# Reciprocal-time moisture dry-down of a heterogeneous gas line

A line whose wall holds adsorbed water returns that water to a dry purge gas. When the wall follows the Temkin isotherm $q=q_0\ln(c/c_*)$, the outlet concentration first stays at its initial value and then falls as

$$c_{\rm out}=\frac{Sq_0}{Qt-V},$$

where $S$ is the wall area, $V$ the volume of the line, $Q$ the volume flow and $t$ the time since the purge began.

## Premises and notation

The concentration $c$ is the number of water molecules per unit gas volume. The coverage $q$ is the number adsorbed per unit wall area. The line has length $L$ and a constant cross-section. The position $\xi$ is the distance from the inlet divided by $L$, so the outlet lies at $\xi=1$. The flow $Q$ is taken at the temperature and pressure of the line.

1. **Uniform conditions.** The temperature $T$ and pressure $p$ are uniform and constant during a purge. The gas is ideal, with number density $n=p/k_BT$. Water is a trace component, and $Q$ is the same at every position.
2. **Plug flow.** The concentration is uniform over each cross-section. Water moves along the line with the gas, without axial diffusion.
3. **Local equilibrium.** At each position the coverage has the equilibrium value $q(c)$ for the gas next to it. The function $q(c)$ is the same along the whole wall.
4. **Conserved water.** No reaction, leak or supply from inside the wall adds or removes water. The carrier gas occupies no adsorption sites.
5. **Dry purge.** At $t=0$ the line is in equilibrium at a uniform concentration $c_0$. For $t>0$ the gas entering it has $c=0$.

## Problem 1. Occupancy of one site

The wall carries $N_s$ independent sites per unit area, each with room for one molecule. A water molecule of mass $m$ sticks with probability $s$ when it strikes an empty site and returns to the gas when it strikes a filled one. A molecule bound with energy $E>0$ leaves at the rate $\nu e^{-E/k_BT}$. Find the equilibrium probability $\theta$ that the site is filled.

**Solution.** By the kinetic theory of an ideal gas, molecules strike unit area at the rate $c\bar v/4$, where $\bar v=\sqrt{8k_BT/\pi m}$ is their mean speed. One site has the area $1/N_s$. In equilibrium, filling and emptying balance:

$$\frac{s\,c\,\bar v}{4N_s}\,(1-\theta)=\nu\,e^{-E/k_BT}\,\theta .$$

Solving for $\theta$ gives the Langmuir form

$$\theta=\frac{c}{c+c_E},\qquad c_E=c_r\,e^{-E/k_BT},\qquad c_r=\frac{4N_s\nu}{s\,\bar v}. \tag{1}$$

The site is half filled at $c=c_E$. The more strongly it binds, the drier the gas must be before it empties.

## Problem 2. From a spread of energies to the Temkin isotherm

Let the wall be heterogeneous: its binding energies are spread evenly between $E_1$ and $E_2>E_1$, and all sites share the same $s$ and $\nu$. Find $q(c)$, show that it is concave, and find the range in which it is logarithmic.

**Solution.** With $\Delta E=E_2-E_1$, there are $N_s\,dE/\Delta E$ sites per unit area in an interval $dE$. Write $c_w=c_re^{-E_1/k_BT}$ for the half-filling concentration of the weakest sites and $c_*=c_re^{-E_2/k_BT}$ for that of the strongest, so that $c_*<c_w$. The substitution $dE=-k_BT\,dc_E/c_E$ gives

$$q=\frac{N_s}{\Delta E}\int_{E_1}^{E_2}\theta\,dE=\frac{N_sk_BT}{\Delta E}\int_{c_*}^{c_w}\left(\frac1{c_E}-\frac1{c+c_E}\right)dc_E .$$

The result, called the full isotherm below, is

$$q(c)=q_0\ln\frac{1+c/c_*}{1+c/c_w},\qquad q_0=\frac{N_sk_BT}{\Delta E}. \tag{2}$$

It vanishes at $c=0$ and tends to $q_0\ln(c_w/c_*)=N_s$ at large $c$. With $D=c_w-c_*$, its slope is

$$q'(c)=q_0\left(\frac1{c+c_*}-\frac1{c+c_w}\right)=\frac{q_0D}{(c+c_*)(c+c_w)}. \tag{3}$$

The denominator grows with $c$, so $q''<0$ and the isotherm is concave.

Equation (2) can be rearranged as

$$q=q_0\ln\frac{c}{c_*}+q_0\left[\ln\left(1+\frac{c_*}{c}\right)-\ln\left(1+\frac{c}{c_w}\right)\right].$$

Since $0<\ln(1+z)<z$ for $z>0$, the magnitude of the bracket is less than the larger of $c_*/c$ and $c/c_w$. Between the two half-filling concentrations we therefore obtain the Temkin isotherm,

$$q=q_0\ln\frac{c}{c_*},\qquad q'=\frac{q_0}{c},\qquad c_*\ll c\ll c_w. \tag{4}$$

Equation (1) gives $q_0$ a direct meaning. The half-filled sites have the energy $k_BT\ln(c_r/c)$. Lowering $c$ by a factor $e$ raises this energy by $k_BT$, and $q_0$ is the number of sites per unit area in an energy interval of that width.

## Problem 3. How fast a concentration travels

Write the water balance of a short slice of the line. Find the speed at which a given value of $c$ moves towards the outlet.

**Solution.** A slice of width $d\xi$ holds $Vc\,d\xi$ molecules in the gas and $Sq\,d\xi$ on the wall. The flow carries $Qc$ molecules per unit time through a cross-section, so the outflow from the slice exceeds the inflow by $Q\,(\partial c/\partial\xi)\,d\xi$. Conservation of water requires

$$\frac{\partial}{\partial t}\,(Vc+Sq)+Q\,\frac{\partial c}{\partial\xi}=0 .$$

Local equilibrium turns $\partial q/\partial t$ into $q'(c)\,\partial c/\partial t$, and so

$$W(c)\,\frac{\partial c}{\partial t}+Q\,\frac{\partial c}{\partial\xi}=0,\qquad W(c)=V+Sq'(c). \tag{5}$$

Along a path $\xi(t)$ the concentration changes at the rate $\partial c/\partial t+(d\xi/dt)\,\partial c/\partial\xi$. By (5) this rate is zero when

$$\frac{d\xi}{dt}=\frac{Q}{W(c)} .$$

Each value of $c$ thus moves at its own constant speed along a straight line in the $(\xi,t)$ plane, called a characteristic. It crosses the line in the time $W(c)/Q$. The quantity $W$ is an effective volume: the gas volume plus a wall contribution set by the slope of the isotherm.

## Problem 4. The outlet for a concave isotherm

Solve (5) for the dry purge when $q''<0$ and $q'(0)$ is finite. Then apply the solution to a wall whose sites all have the same energy.

**Solution.** At $t=0$ the concentration jumps at the inlet from $0$ to $c_0$, so the characteristics for all values in between start at $\xi=0$. Because $W'=Sq''<0$, higher concentrations travel faster than lower ones. The characteristics spread into a fan and do not cross. We take the solution that is continuous for $t>0$; within the fan it obeys

$$Qt=\xi\,W(c). \tag{6}$$

To check it, differentiate (6) with respect to $t$ and to $\xi$:

$$\frac{\partial c}{\partial t}=\frac{Q}{\xi W'},\qquad \frac{\partial c}{\partial\xi}=-\frac{W}{\xi W'} .$$

These two derivatives make the left side of (5) vanish. Ahead of the fan the gas still has $c=c_0$, and behind it the gas is dry.

The front of the fan reaches the outlet at $t_1=W(c_0)/Q$, and its rear at $t_2=W(0)/Q$. The outlet therefore shows a **plateau** $c_{\rm out}=c_0$ until $t_1$ and is dry after $t_2$. Between these times lies the **tail**, given by (6) at $\xi=1$:

$$q'(c_{\rm out})=\frac{Qt-V}{S},\qquad t_1\le t\le t_2. \tag{7}$$

For a wall with a single binding energy, (1) gives $q=N_sc/(c+c_E)$ and $q'=N_sc_E/(c+c_E)^2$. Equation (7) then yields

$$c_{\rm out}=\sqrt{\frac{SN_sc_E}{Qt-V}}-c_E .$$

While $c_{\rm out}\gg c_E$, this uniform wall dries as the inverse square root of $Qt-V$.

## Problem 5. The reciprocal-time law

Find the length of the plateau and the outlet concentration for a wall in the Temkin range, $c_*\ll c_{\rm out}\le c_0\ll c_w$. Find the time needed to reach a target $c_t<c_0$ in that range. Show also that a reciprocal-time tail implies a logarithmic isotherm.

**Solution.** Equation (7) involves the slope of the isotherm at the outlet concentration. The lower concentrations near the inlet do not enter it, so (4) may be used even though the gas there lies below the Temkin range. With $q'=q_0/c$, the plateau ends at

$$t_1=\frac VQ+\frac{Sq_0}{Qc_0}.$$

The first term is the transit time of the carrier gas. The second is the delay caused by the wall. After the plateau, (7) reads $q_0/c_{\rm out}=(Qt-V)/S$, which gives

$$\boxed{\,c_{\rm out}=\frac{Sq_0}{Qt-V}\,},\qquad t\ge t_1. \tag{8}$$

At $t=t_1$ this equals $c_0$, so the tail joins the plateau continuously. The denominator is positive throughout the tail because $t_1>V/Q$.

Multiplying (8) by $1-V/Qt$ gives $Sq_0/Qt$. The late-time form

$$c_{\rm out}\approx\frac{Sq_0}{Qt},\qquad Qt\gg V,$$

therefore lies below (8) by the fraction $V/Qt$.

Setting $c_{\rm out}=c_t$ in (8) gives the purge time

$$t_t=\frac VQ+\frac{Sq_0}{Qc_t}.$$

Three consequences follow.

- The tail contains neither $c_0$ nor $c_*$. A wetter start shortens the plateau and then joins the same curve.
- Counted from the transit time $V/Q$, a target ten times lower takes ten times as long. Doubling the flow halves the purge time, and doubling the length of the line doubles it.
- The reciprocal $1/c_{\rm out}=(Qt-V)/Sq_0$ is a straight line in $t$. Its slope $Q/Sq_0$ gives the wall capacity $Sq_0$, and it extrapolates to zero at $t=V/Q$.

For the converse, suppose that the outlet follows $c_{\rm out}=B/(Qt-V)$ with a constant $B$ over some range. Equation (7) then requires $q'=B/Sc$, which integrates to $q=(B/S)\ln c+\text{constant}$. Under the five premises, a concave isotherm that gives a reciprocal-time tail has the Temkin form over the concentrations which that tail covers.

## Problem 6. The range of the law and the end of the tail

Repeat the calculation with the full isotherm (2). Find how far (8) departs from the result, and find the time at which the outlet becomes dry.

**Solution.** Let $u=Sq_0/(Qt-V)$ denote the prediction of (8), and write $c$ for the outlet concentration with the full isotherm. Equations (3) and (7) give

$$u=\frac{(c+c_*)(c+c_w)}{D}=(c+c_*)+\frac{(c+c_*)^2}{D},$$

where the second step uses $c+c_w=(c+c_*)+D$. The relative excess of the reciprocal-time law is thus

$$\varepsilon=\frac{u-c}{c}=\frac{c_*}{c}+\frac{(c+c_*)^2}{cD}. \tag{9}$$

Both terms are positive, so (8) is an upper bound on the tail of this wall. For $c_*\ll c\ll c_w$ the excess reduces to $c_*/c+c/c_w$, which is small in the same range in which (4) holds. Expanded, (9) is a sum of a constant, a positive multiple of $c$ and a positive multiple of $1/c$. It is therefore convex, and its largest value on an interval lies at one of the ends.

The relation between $u$ and $c+c_*$ is a quadratic equation. Its positive root gives

$$c_{\rm out}=\frac{2u}{1+\sqrt{1+4u/D}}-c_*. \tag{10}$$

The same relation puts $c_{\rm out}$ below $u-c_*$ by $(c_{\rm out}+c_*)^2/D$, which is less than $u^2/D$. For $u^2\ll c_*D$ the tail therefore becomes $u-c_*$, the reciprocal-time curve shifted down by a constant. The outlet reaches zero at the time $W(0)/Q$, which by (3) is

$$t_2=\frac VQ+\frac{Sq_0}{Q}\left(\frac1{c_*}-\frac1{c_w}\right). \tag{11}$$

This time does not depend on $c_0$. Through $1/c_*$ it grows exponentially with the energy $E_2$ of the strongest sites.

## Problem 7. The water left in the line

Find the number $M$ of water molecules in the line during the tail. Check that $M$ falls at the rate at which water leaves the outlet, and find how much is removed while the outlet concentration falls tenfold.

**Solution.** Put $H(c)=Vc+Sq(c)$, so that $H(0)=0$ and $H'=W$. The initial content is $M_0=H(c_0)$. During the tail, integrate by parts along the line and use $\xi W=Qt$ from (6):

$$M=\int_0^1H\,d\xi=H(c_{\rm out})-\int_0^{c_{\rm out}}\xi\,W\,dc=H(c_{\rm out})-Qt\,c_{\rm out}.$$

Inserting $Qt=V+Sq'(c_{\rm out})$ cancels the gas-volume term and leaves

$$M=S\left[q(c_{\rm out})-c_{\rm out}\,q'(c_{\rm out})\right]. \tag{12}$$

The time derivative of (12) is $-Sc_{\rm out}\,q''\,dc_{\rm out}/dt$. The time derivative of (7) is $Sq''\,dc_{\rm out}/dt=Q$. Together they give $dM/dt=-Qc_{\rm out}$, as conservation requires. At $t_2$ equation (12) gives $M=0$, so the whole initial content has left the line.

In the Temkin range, (12) becomes

$$M=Sq_0\left[\ln\frac{c_{\rm out}}{c_*}-1\right].$$

The amount removed between two times $t_a$ and $t_b$ in this range also follows directly from (8):

$$\int_{t_a}^{t_b}Qc_{\rm out}\,dt=Sq_0\ln\frac{Qt_b-V}{Qt_a-V}.$$

Each tenfold fall of the outlet concentration removes the same amount, $Sq_0\ln10$. The gas that carries it away is ten times drier in each successive step, which is why each step lasts ten times as long as the one before.

## Problem 8. A nickel line purged with dry hydrogen

A nickel line of inner diameter $d$ = 4 mm and length $L$ = 10 m is purged with dry hydrogen at $T$ = 300 K, $p$ = 100 kPa and $Q$ = 20 cm$^3$/s. The initial mole fraction of water is $y_0$ = 1 ppm and the target is $y_t$ = 1 ppb. Here $y=c/n$, one ppm is $10^{-6}$ and one ppb is $10^{-9}$. The mass of a water molecule is taken as 18 amu.

Treat the wall as a smooth model surface with these assumed parameters:

- site density $N_s$ = 10¹⁵ cm$^{-2}$;
- binding energies spread evenly from $E_1$ = 0.4 eV to $E_2$ = 1.0 eV;
- attempt frequency $\nu$ = 10¹³ s$^{-1}$ and sticking probability $s$ = 1.

Hydrogen is taken to be an ideal carrier that obeys premise 4. The results belong to this model line and are not measured properties of nickel.

(a) Check that the purge lies in the Temkin range. (b) Find the plateau and the dry-down curve. (c) Find the time to reach the target, and the flow that would reach it in 8 h. (d) Find the share of the water that remains at the target.

**Solution.** (a) The mean speed of the water molecules is $\bar v$ = 594 m/s, and (1) gives $c_r$ = 6.73 × 10²⁹ m$^{-3}$. The gas density is $n$ = 2.41 × 10²⁵ m$^{-3}$. As mole fractions, the ends of the Temkin range are $c_*/n$ = 4.43 × 10⁻¹³ and $c_w/n$ = 0.00532.

Equation (9) gives an excess of 0.019 % at $y_0$ and 0.044 % at $y_t$. By convexity, (8) agrees with the full-isotherm result to better than one part in a thousand between these two levels.

(b) The wall area is $S=\pi dL$ = 0.126 m$^2$ and the volume is $V=\pi d^2L/4$ = 126 cm$^3$. Equation (2) gives $q_0$ = 4.31 × 10¹³ cm$^{-2}$, so the wall capacity $Sq_0$ is 5.41 × 10¹⁶ molecules. The hydrogen flow is $\dot N=nQ$ = 4.83 × 10²⁰ molecules per second. Dividing (8) by $n$ gives

$$y_{\rm out}=\frac{\kappa}{t-\tau},\qquad \kappa=\frac{Sq_0}{\dot N},\qquad \tau=\frac VQ. \tag{13}$$

The transit time is $\tau$ = 6.28 s. The amplitude is $\kappa$ = 1.12 × 10⁻⁴ s, which is 31.1 ppb h. The plateau ends at $t_1=\tau+\kappa/y_0$ = 118 s. The outlet mole fractions at later times are:

| $t$ (s) | Late-time form $\kappa/t$ (ppb) | Reciprocal-time law (13) (ppb) | Full isotherm (10) (ppb) |
|---|---|---|---|
| 200 | 560.7 | 578.8 | 578.8 |
| 1000 | 112.1 | 112.8 | 112.8 |
| 10000 | 11.21 | 11.22 | 11.22 |
| 100000 | 1.121 | 1.121 | 1.121 |

(c) The target is reached at $t_t=\tau+\kappa/y_t$ = 31.1 h, after 1.78 × 10⁴ line volumes of hydrogen have passed. At fixed temperature and pressure the product $Qt_t=V+Sq_0/(ny_t)$ is independent of the flow. Reaching the target in 8 h therefore takes $Q$ = 77.9 cm$^3$/s.

(d) By (2) the wall initially holds 7.92 × 10¹⁷ molecules, which is 261 times the number in the gas. At the target, (12) gives $M$ = 3.64 × 10¹⁷ molecules. The outlet mole fraction has fallen by a factor of 1000, while 46 % of the initial water is still in the line.

## Problem 9. The same line at a higher temperature

The model nickel line is purged at a constant 400 K, starting from equilibrium at the same $y_0$. Its dimensions, the assumed wall parameters, the pressure and the molecular hydrogen flow $\dot N$ are unchanged. Find the dry-down curve and the time to reach the target.

**Solution.** Since $q_0$ is proportional to $T$, the amplitude of the tail rises to $\kappa$ = 41.5 ppb h. The gas is less dense, so $Q=\dot N/n$ rises and the transit time falls to $\tau$ = 4.71 s.

The lower end of the Temkin range moves up to $y_*=c_*/n$ = 8.10 ppb, and the upper end to $y_w=c_w/n$ = 0.294. The target now lies below $y_*$, outside the range of (8), so we use the full isotherm. Equations (3) and (7) give the time at which the outlet has fallen to a mole fraction $y$:

$$t=\tau+\kappa\left(\frac1{y+y_*}-\frac1{y+y_w}\right).$$

With $y=y_0$, the plateau ends at 153 s. Equation (10) gives the tail:

| $t$ (s) | Outlet at 300 K (ppb) | Outlet at 400 K (ppb) |
|---|---|---|
| 200 | 579 | 757 |
| 1000 | 113 | 142 |
| 10000 | 11.2 | 6.86 |
| 100000 | 1.12 | 0 |

At the first two times the hot line delivers wetter hydrogen, because its amplitude $\kappa$ is larger. At the last two it delivers drier hydrogen, because the shift by $y_*$ outweighs the larger amplitude. By (11) its tail ends at $t_2$ = 5.13 h, against 7.03 × 10⁴ h at 300 K.

With $y=y_t$, the hot line reaches the target after 4.57 h, compared with 31.1 h for the line at 300 K. For this target, heating to 400 K shortens the purge because it raises $y_*$ above $y_t$, and the resulting fall of $1/(y_t+y_*)$ outweighs the larger amplitude $\kappa$.

The hot line stays on its plateau longer and is at first the wetter of the two, but as its outlet approaches $y_*$ it bends away from the reciprocal-time law, crosses the curve for 300 K and drops steeply through the target. The figure shows $y_{\rm out}$ against $t$ on logarithmic axes, from the full isotherm at 300 K and 400 K and from (13) at 400 K, with the same $y_0$ = 1 ppm and the same flow $\dot N$. At 300 K the outlet remains in the Temkin range over the times shown, so its tail is nearly a straight line of slope $-1$.

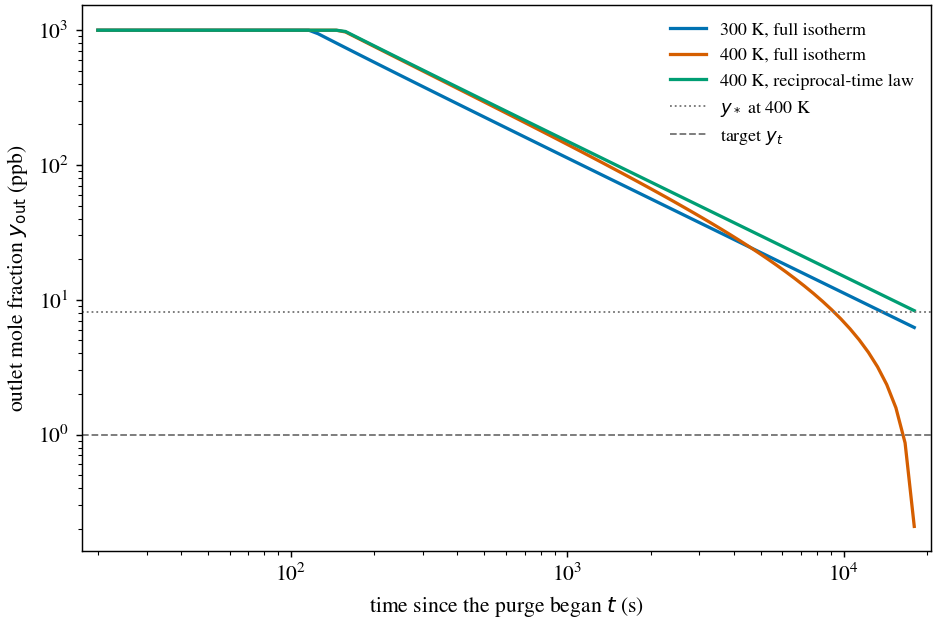

